Critical nitrogen-to-silicon arrival ratio for a stoichiometric nitride

I want the number of energetic nitrogen atoms that must arrive per evaporated silicon atom for the growing film to reach a prescribed composition. The beam adds nitrogen and also sputters silicon away, so I write one balance for each element and take their ratio.

1. Premises and conventions

I write the film as SiNₓ, where x is the number of nitrogen atoms per silicon atom, and I call the target value s > 0. For Si₃N₄, s = 4/3. All fluxes and atom counts refer to unit area of the substrate.

P1. The substrate is flat. The fluxes are uniform over it and constant in time.

P2. Evaporated silicon arrives with flux Φ > 0. These atoms all stick, do not re-evaporate and sputter nothing.

P3. Energetic nitrogen arrives with flux RΦ. The arrival ratio R counts atoms, so a molecular ion N₂⁺ counts twice.

P4. A fraction g of the arriving nitrogen atoms is incorporated, with 0 < g ≤ 1. The rest leave at once.

P5. Each arriving nitrogen atom, whether incorporated or not, removes on average Y ≥ 0 silicon atoms, which do not return. Y is thus the partial sputtering yield of silicon from the growing film, per nitrogen atom.

P6. Incorporated nitrogen stays in the film: it is neither sputtered nor lost by diffusion or desorption. No nitrogen is taken up from the background gas, and no third element enters.

P7. The energy, direction and make-up of the beam are fixed, and g and Y are constants, independent of R and of the film composition.

2. Counting the atoms

Let M and N be the net numbers of silicon and nitrogen atoms added since the time t = 0. By P2 silicon is gained at the rate Φ. By P3 and P5 it is lost at Y times the nitrogen flux. Hence

dM/dt = Φ − YRΦ = Φ(1 − RY).   (1)

By P3 and P4 nitrogen is gained at g times its flux, and P6 excludes any other source or sink:

dN/dt = gRΦ.   (2)

The factor g is absent from (1) because Y is defined per arriving atom. Silicon accumulates when RY < 1, and I restrict R to that range.

By P1 and P7 the right-hand sides are constant, so M = Φ(1 − RY)t and N = gRΦt. On dividing, Φ and t cancel:

x = N/M = gR/(1 − RY),   for RY < 1.   (3)

At fixed g and Y the composition therefore depends on the two fluxes through their ratio R.

3. The composition of the buried film

Equation (3) is a ratio of totals. To find the local composition of the material left behind the advancing surface, I add one premise.

P8. Incorporation and sputtering take place in a well-mixed surface layer holding a fixed number L of atoms per unit area. Atoms below this layer do not move.

Let c be the fraction of the layer's atoms that are nitrogen, so that its nitrogen-to-silicon ratio is c/(1 − c). Adding (1) and (2) gives the net rate at which atoms enter through the surface:

G = Φ(1 − RY + gR).   (4)

This is positive for RY < 1. Since L is fixed, atoms leave through the bottom of the layer at the same rate G, and since the layer is well mixed, a fraction c of them are nitrogen. The nitrogen balance of the layer is

L dc/dt = gRΦ − Gc.   (5)

The right-hand side vanishes at c∞ = gRΦ/G. Subtracting this value gives L d(c − c∞)/dt = −G(c − c∞), so from an initial fraction c₀

c(t) = c∞ + (c₀ − c∞) exp(−t/τ),   τ = L/G.   (6)

From (4), 1 − c∞ = Φ(1 − RY)/G, and therefore

c∞/(1 − c∞) = gR/(1 − RY).

The buried material thus approaches the composition (3) from any starting value. The thickness of the mixed layer sets the time needed and drops out of the final composition: the deviation falls by a factor exp(−1) for every L atoms buried.

4. The critical ratio

I first check that the target can be reached, and at a single value of R. Differentiating (3),

dx/dR = [g(1 − RY) + gRY]/(1 − RY)² = g/(1 − RY)² > 0.   (7)

So x rises strictly from zero at R = 0. For Y > 0 it grows without bound as R approaches 1/Y, and for Y = 0 it is the unbounded function gR. Being continuous, it passes through s once. I call that point the critical ratio Rₛ.

Setting x = s in (3) and multiplying by the positive denominator gives

gRₛ = s − sYRₛ.

Collecting the terms in Rₛ, I obtain the result:

Rₛ = s/(g + sY).   (8)

It lies inside the allowed range, because RₛY = sY/(g + sY) < 1 whenever g > 0. Its range of validity is that of P1 to P7, with P8 added for the statement about local composition.

The reciprocal form, 1/Rₛ = g/s + Y, shows how the silicon supply is divided. For each arriving nitrogen atom, the evaporator must deliver g/s silicon atoms to match the nitrogen that stays and Y more to replace the silicon that is removed. For Y = 0 the result reduces to s/g, and for g = 1 as well it reduces to s.

5. Consequences at the critical ratio

The fraction of the evaporated silicon that remains in the film follows from (1) and (8):

η = 1 − RₛY = g/(g + sY).   (9)

In these terms Rₛ = ηs/g. Sputtering lowers the critical ratio by the factor η, because less silicon is left to be converted into nitride.

The response of the composition to a drift in either flux follows from (3) and (7):

d ln x/d ln R = (R/x) dx/dR = 1/(1 − RY).   (10)

At Rₛ this equals 1/η. For Y > 0 a small relative error in R thus produces a larger relative error in x.

For a finite tolerance I ask that x lie between s(1 − δ) and s(1 + δ), with 0 < δ < 1. Since x rises with R, the limits R₋ and R₊ come from (8) with s replaced by s(1 ± δ). Dividing by Rₛ and using sY/(g + sY) = 1 − η,

R±/Rₛ = (1 ± δ)/[1 ± δ(1 − η)].   (11)

I can also find when a layer that starts as pure silicon enters this window. At Rₛ the nitrogen gain is gRₛΦ = sηΦ, so G = ηΦ(1 + s) and c∞ = s/(1 + s). The lower edge of the window corresponds to c = s(1 − δ)/(1 + s − sδ). With c₀ = 0, equation (6) gives exp(−t/τ) = 1 − c/c∞, which at that edge equals δ/(1 + s − sδ). The settling time is therefore

t₁ = τ ln[(1 + s − sδ)/δ],   τ = L/[ηΦ(1 + s)].   (12)

6. Coefficients that depend on composition

In this section I replace P7 by letting g and Y be functions of c. The balance (5) holds at each instant as long as G > 0, and with (4) it reads

(L/Φ) dc/dt = g(c)R(1 − c) − c[1 − RY(c)].   (13)

I require the right-hand side to vanish at the target fraction cₛ = s/(1 + s). Dividing by 1 − cₛ gives g(cₛ)R = s[1 − RY(cₛ)], which is the equation solved in section 4. So (8) remains the condition for a stationary stoichiometric layer, provided g and Y are taken at the target composition.

As an example, let g be constant and let the yield be proportional to the silicon fraction, Y(c) = Y₀(1 − c), where Y₀ is the yield of pure silicon. Then Y(cₛ) = Y₀/(1 + s), and

Rₛ = s/[g + sY₀/(1 + s)].   (14)

I take RₛY₀ < 1, which keeps G positive for every c. The right-hand side of (13) is now a quadratic in c that equals gRₛ > 0 at c = 0 and −1 at c = 1. It has a single zero between them, with positive values below and negative values above, so the layer moves toward cₛ from either side.

7. Ion current and growth rate

I return to constant g and Y. Let all the energetic nitrogen arrive as singly charged ions, a fraction p of them N₂⁺ and the rest N⁺. The mean number of atoms per ion is ν = 2p + (1 − p) = 1 + p, and g and Y are averages over all arriving atoms.

With j the ion current per unit substrate area and e the elementary charge, the ion flux is j/e, so RΦ = νj/e. The critical number of ions per silicon atom is Rₛ/ν, and the critical current density is

jₛ = eΦRₛ/ν = eΦs/[ν(g + sY)].   (15)

The film retains ηΦ silicon atoms per unit area and time, each accompanied by s nitrogen atoms. With atomic masses m(Si) and m(N) and a film mass density ρ, its thickness grows in the steady state at the rate

v = ηΦ[m(Si) + s m(N)]/ρ.   (16)

8. Numerical illustration: Si₃N₄ from evaporated silicon

I take s = 4/3, a silicon flux Φ = 2 × 10¹⁵ cm⁻² s⁻¹, a molecular ion fraction p = 0.8 and a tolerance δ = 0.02. The atomic masses are 28.085 amu for silicon and 14.007 amu for nitrogen.

For the model film I assume g = 0.9, Y = 0.2 silicon atoms per nitrogen atom, ρ = 3 g/cm³ and L = 2 × 10¹⁶ cm⁻². The results below belong to this model.

Equation (8) gives

Rₛ = 1.14 nitrogen atoms per silicon atom.

With ν = 1.8, this is 0.635 ions per silicon atom, and (15) gives jₛ = 0.203 mA/cm².

By (9) the film keeps a fraction η = 0.771 of the evaporated silicon, and by (16) it grows at 0.399 nm/s. Had I left sputtering out of the balance, I would have chosen R = s/g = 1.48. Under the same premises, (3) shows that this setting gives x = 1.89, which lies above the tolerance window.

Equation (3) gives the composition at each arrival ratio, and I plot it for g = 0.9, with Y = 0.2 and with Y = 0. Sputtering bends the curve upward from the straight line x = gR, so that it reaches the target s = 4/3 already at Rₛ = 1.14. The straight line reaches the target only at s/g = 1.48, where the sputtered film is well on the nitrogen-rich side.

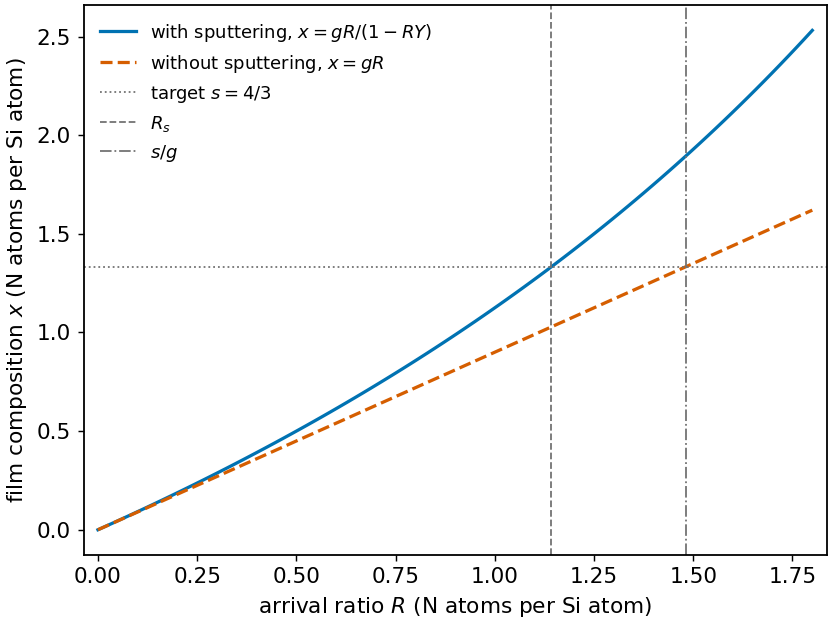

The sensitivity (10) at the critical ratio is 1/η = 1.30. By (11), the composition stays within the tolerance for R between 1.125 and 1.160.

Finally, (12) gives τ = 5.56 s. A surface layer that starts as pure silicon enters the tolerance window after t₁ = 26.4 s, the time in which steady growth lays down 10.5 nm of the stoichiometric model film.